Temperature step that doubles the DRAM refresh rate

Statement

Let the retention time of a DRAM cell be limited by a leakage current I = I₀ exp(−Ea/kT), where T is the absolute temperature, k is the Boltzmann constant and Ea is the activation energy. The required refresh rate then doubles when the temperature rises from T by

s ≈ k T² ln 2 / Ea,

provided that this rise is much smaller than T. Without that proviso, and for Ea > kT ln 2, the rise is

D = k T² ln 2 / (Ea − kT ln 2).

Here s denotes the value of the short formula and D the full step.

Premises: I₀ and Ea do not depend on temperature. The current stays constant while the cell loses its permitted charge Q, and Q does not depend on temperature. The refresh interval is a fixed fraction 1/m of the retention time.

Proof

The retention time is Q/I, so the required refresh rate is

r(T) = m I/Q = (m I₀/Q) exp(−Ea/kT).

For a rise D the prefactor cancels in the ratio:

r(T + D)/r(T) = exp[(Ea/k)(1/T − 1/(T + D))] = exp[Ea D/(kT(T + D))].

Setting this ratio equal to 2 and taking logarithms gives

Ea D = kT(T + D) ln 2.

With the abbreviation θ = Ea/(k ln 2), which is a temperature, this becomes θD = T(T + D), and hence

D = T²/(θ − T).

This is the full step. If D is much smaller than T, the sum T + D may be replaced by T, which leaves s = T²/θ, the short formula.

The error of the short formula follows from 1/D = θ/T² − 1/T = 1/s − 1/T. Multiplying by s gives s/D = 1 − s/T, so that

(D − s)/D = s/T.

The short formula therefore falls below the full step by the fraction s/T of that step.

Question

A model cell with trap-assisted leakage works at 45 °C, which is 318.15 K. Its activation energy is assumed to be 0.3 eV. One quantity is changed at a time:

(a) Ea is raised to an assumed 0.6 eV.
(b) The starting temperature is raised to 85 °C.
(c) The prefactor I₀ is doubled.

How does the temperature step that doubles the refresh rate respond, in sign and in size?

Answer by reasoning

(a) The step becomes shorter. A larger activation energy makes the current respond more strongly to temperature, so a smaller rise suffices. Since s is proportional to 1/Ea, doubling Ea halves s. The full step shrinks by slightly more than half: doubling θ turns 1/D into 2/s − 1/T = 2/D + 1/T, which is larger than 2/D.

(b) The step becomes longer. The exponent Ea/kT changes with temperature at the rate −Ea/kT², whose magnitude falls as T rises. The short formula grows as the square of the absolute temperature. The full step grows by a larger factor, because its denominator θ − T also shrinks.

(c) The step does not change. The prefactor cancels in the ratio r(T + D)/r(T). The refresh rate itself doubles at every temperature. Halving the permitted charge Q has the same two consequences, since r depends on I₀ and Q through I₀/Q.

Changes (a) and (b) are illustrated by plotting the full step D and the short formula s against the starting temperature, with Ea held at 0.3 eV for one pair of curves and at 0.6 eV for the other. Every curve rises with temperature, and the pair for the higher activation energy lies far below the other. Within each pair s runs below D, and the gap widens as the temperature rises.

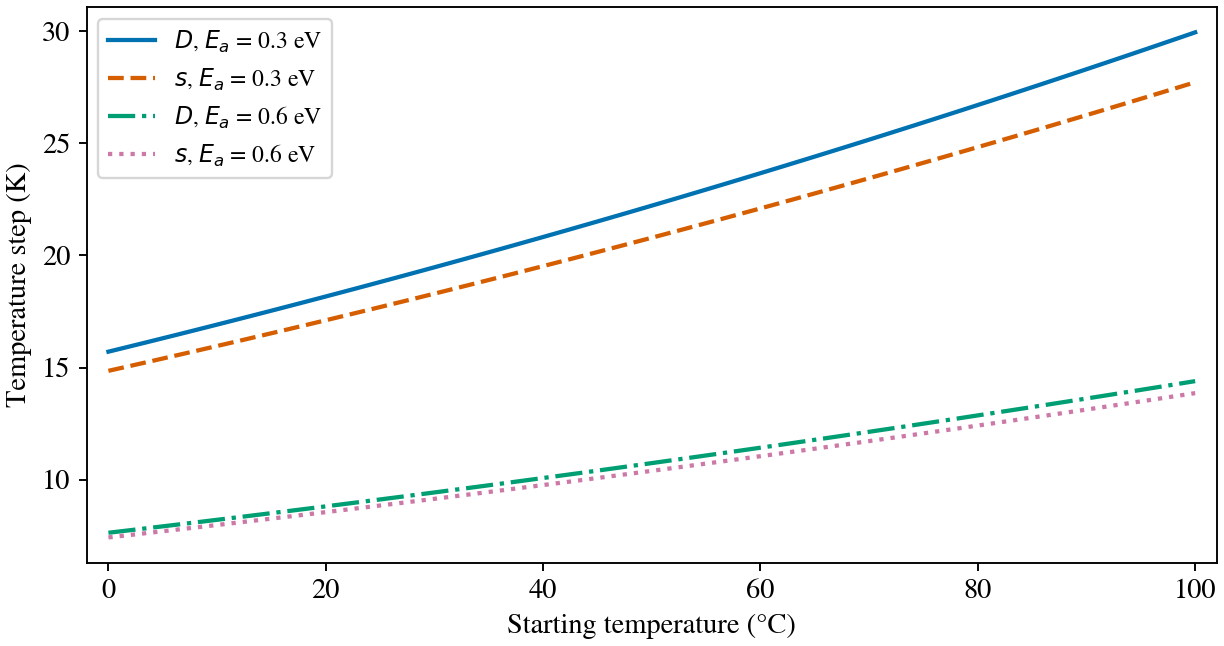

Answer by calculation

Reference cell: s = 20.2 K and D = 21.5 K. The ratio s/T is 0.0633, which is also the fraction by which s falls below D.

(a) With the higher activation energy, s = 10.1 K and D = 10.4 K. The full step is shorter by 11.1 K and amounts to 0.484 of its former value.

(b) With the higher starting temperature of 358.15 K, s = 25.5 K and D = 27.5 K. The full step is longer by 5.98 K. The short formula grows by the factor 1.267, the full step by the factor 1.278.

(c) With the doubled prefactor, D remains 21.5 K. To bring the refresh rate back to its former value, the cell must be cooled by an amount C that halves the exponential factor. The condition is

Ea C/(kT(T − C)) = ln 2, or θC = T(T − C),

which gives C = T²/(θ + T) = 19.0 K. This cooling step is smaller than the heating step D, since its denominator is θ + T instead of θ − T. The short formula lies between the two.

Consequence for repeated doubling

Change (b) also governs a continued rise in temperature. After the first doubling the cell is at T + D, and the next step must be calculated from that higher temperature. It is longer than the first. For the reference cell the first doubling takes 21.5 K and the second takes 24.6 K.